\section*{Reading the sign of a surface energy from Ge pyramids}

A Ge wetting layer, coherently strained on a Si(001) substrate, carries a square pyramid of Ge with base side $b$ and four $\{105\}$ facets. The task is to infer from island energies whether such facets cost surface energy or release it.

\subsection*{Step 1: the geometry}

Each facet rises with slope $1/5$ from a base edge to the apex above the centre of the base. The height is therefore $(b/2)/5=b/10$. Facet area and volume are
\begin{equation}
A=b^2\sqrt{1+\tfrac{1}{25}}=\frac{\sqrt{26}}{5}\,b^2,\qquad
V=\frac{1}{3}\,b^2\,\frac{b}{10}=\frac{b^3}{30}.
\end{equation}

\textbf{Predict:} which power of $b$ belongs to the surface energy, and which to the strain relief?

Let $\gamma_{105}$ and $\gamma_{001}$ be surface energies per unit of actual surface area, taken as independent of island size. Let $w>0$ be the elastic energy released per unit island volume, also taken as constant. Edge energies and changes in the wetting energy are neglected. Relative to the same amount of Ge in the flat strained layer, the pyramid has the energy
\begin{equation}
\Delta E=s\,b^2-\frac{w}{30}\,b^3,\qquad
s=\frac{\sqrt{26}}{5}\,\gamma_{105}-\gamma_{001}.
\end{equation}
The surface term goes as $b^2$, the relief as $b^3$.

\subsection*{Step 2: when is there no barrier?}

\textbf{Predict:} what does the sign of $s$ do to the curve $\Delta E(b)$?

The derivative is $2sb-wb^2/10$. For $s>0$ it vanishes at
\begin{equation}
b^*=\frac{20s}{w},\qquad \Delta E^*=\frac{s\,b^{*2}}{3}=\frac{400\,s^3}{3w^2},
\end{equation}
which is a maximum, and so a barrier. For $s\le 0$ the derivative is negative at every $b>0$, and the barrier is gone. If $s<0$, the energy falls with size even when $w=0$. This stronger condition reads
\begin{equation}
\gamma_{105}<\frac{5}{\sqrt{26}}\,\gamma_{001}\approx 0.981\,\gamma_{001}.
\end{equation}

\subsection*{Step 3: the data}

The following values are made for the exercise, in the form that a calculation of total energies would yield. The base side is imposed and carries no error. The energy per base area, $y=\Delta E/b^2$, has independent errors with the common standard error $\sigma=0.06$ meV/\AA$^2$.

\begin{center}
\begin{tabular}{cc}
$b$ (nm) & $y$ (meV/\AA$^2$)\\
\hline
10 & $-1.75$\\
15 & $-2.37$\\
20 & $-2.81$\\
25 & $-3.37$\\
30 & $-3.87$
\end{tabular}
\end{center}

A separate flat-slab calculation, also made for the exercise, gives $\gamma_{001}=65.0$ meV/\AA$^2$ with standard error $\sigma_\gamma=1.2$ meV/\AA$^2$. Its error is independent of those in $y$.

\textbf{Predict:} all five energies are negative. Does this prove $s<0$?

It does not. With $s>0$ the model also gives $\Delta E<0$ once $b>30s/w$. The sign of $s$ has to be separated from the strain relief.

\subsection*{Step 4: separate the two terms}

\textbf{Predict:} which plot turns the model into a straight line, and where on it does $s$ appear?

Division by $b^2$ gives
\begin{equation}
y=s-q\,b,\qquad q=\frac{w}{30}.
\end{equation}
Thus $s$ is the intercept at $b=0$, and $w$ follows from the slope. Least squares minimises $\sum_i(y_i-s+qb_i)^2$. Setting the derivative with respect to $s$ to zero gives $s=\bar y+q\bar b$, where bars denote means over the $n=5$ points. Inserting this in the condition for $q$ gives
\begin{equation}
q=-\frac{1}{S}\sum_i(b_i-\bar b)\,y_i,\qquad
S=\sum_i(b_i-\bar b)^2.
\end{equation}
Here $\bar b=20$ nm, $\bar y=-2.834$ meV/\AA$^2$ and $S=250$ nm$^2$. The results are
\begin{equation}
s=-0.738\ \text{meV/\AA}^2,\qquad
w=30q=0.314\ \text{meV/\AA}^3.
\end{equation}
The squared residuals, summed and divided by $\sigma^2$, give 1.6. This is below $n-2=3$, the value expected for a correct straight-line model with these errors.

Step 4 is drawn here as $y$ against $b$, with the five tabulated values and the least-squares line extended to $b=0$. The line falls with $b$ because of the strain relief, but it already starts below zero, at the intercept $s=-0.738$ meV/\AA$^2$.

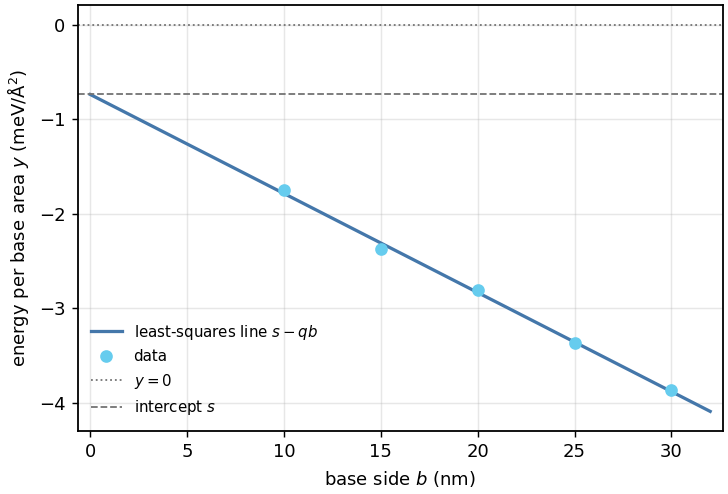

\subsection*{Step 5: carry the errors through}

\textbf{Predict:} will the error of $s$ be smaller than $\sigma$, because five points are combined, or larger?

Both estimates are linear in the data. The coefficients of $y_i$ are $1/n$ in $\bar y$ and $-(b_i-\bar b)/S$ in $q$. Since $\sum_i(b_i-\bar b)=0$, the errors of $\bar y$ and $q$ are uncorrelated. Their variances are $\sigma^2/n$ and $\sigma^2/S$, so $s=\bar y+q\bar b$ has
\begin{equation}
\sigma_s=\sigma\sqrt{\frac{1}{n}+\frac{\bar b^2}{S}},\qquad
\sigma_w=\frac{30\,\sigma}{\sqrt{S}}.
\end{equation}
This gives $\sigma_s=0.080$ meV/\AA$^2$ and $\sigma_w=0.011$ meV/\AA$^3$. The error of $s$ exceeds $\sigma$: extrapolation to $b=0$ costs more than averaging gains. Even so, $s$ lies more than five standard errors below zero.

\subsection*{Step 6: recover the facet energy}

Solving the definition of $s$ for the facet energy gives
\begin{equation}
\gamma_{105}=\frac{5}{\sqrt{26}}\,(\gamma_{001}+s),\qquad
\sigma_{105}=\frac{5}{\sqrt{26}}\sqrt{\sigma_\gamma^2+\sigma_s^2}.
\end{equation}
The data yield $\gamma_{105}=63.0$ meV/\AA$^2$ with standard error 1.2 meV/\AA$^2$.

\textbf{Predict:} the distance to the threshold is $D=\gamma_{105}-(5/\sqrt{26})\gamma_{001}=-0.72$ meV/\AA$^2$, smaller in magnitude than $\sigma_{105}$. Is the verdict lost?

It is not, because $\gamma_{105}$ was obtained from $\gamma_{001}$ and shares its error. In the difference that error cancels:
\begin{equation}
D=\frac{5}{\sqrt{26}}\,s,\qquad
\sigma_D=\frac{5}{\sqrt{26}}\,\sigma_s=0.079\ \text{meV/\AA}^2.
\end{equation}
Treating the two surface energies as independent would give 1.67 meV/\AA$^2$ instead, and would hide the sign.

The ratio $r=\gamma_{105}/\gamma_{001}=(5/\sqrt{26})(1+s/\gamma_{001})$ shows the same protection. Its derivatives with respect to $s$ and $\gamma_{001}$ give, to first order in the errors,
\begin{equation}
\sigma_r=\frac{5}{\sqrt{26}\,\gamma_{001}}
\sqrt{\sigma_s^2+\left(\frac{s}{\gamma_{001}}\right)^2\sigma_\gamma^2}.
\end{equation}
The slab error enters multiplied by the small factor $|s|/\gamma_{001}=0.011$. The result is $r=0.9694$ with standard error 0.0012, below the threshold 0.9806. Within the model, the pyramids of this data set grow without a barrier, and their facets lower the surface energy without help from strain relief.

\subsection*{Check yourself}

Suppose every $y_i$ contains the same unknown offset $\delta$, so that each tabulated value is the true one plus $\delta$. Which inferred parameter changes, and what offset would overturn the verdict?

\textbf{Answer.} The slope, and with it $w$, stays the same, because $\sum_i(b_i-\bar b)\,\delta=0$. The intercept takes up the whole offset, so the corrected value is $s-\delta$. It becomes positive if $\delta<s$, that is, if the tabulated energies are too low by more than 0.738 meV/\AA$^2$. Averaging over more islands does not reduce this error, since a common offset passes unchanged into $\bar y$.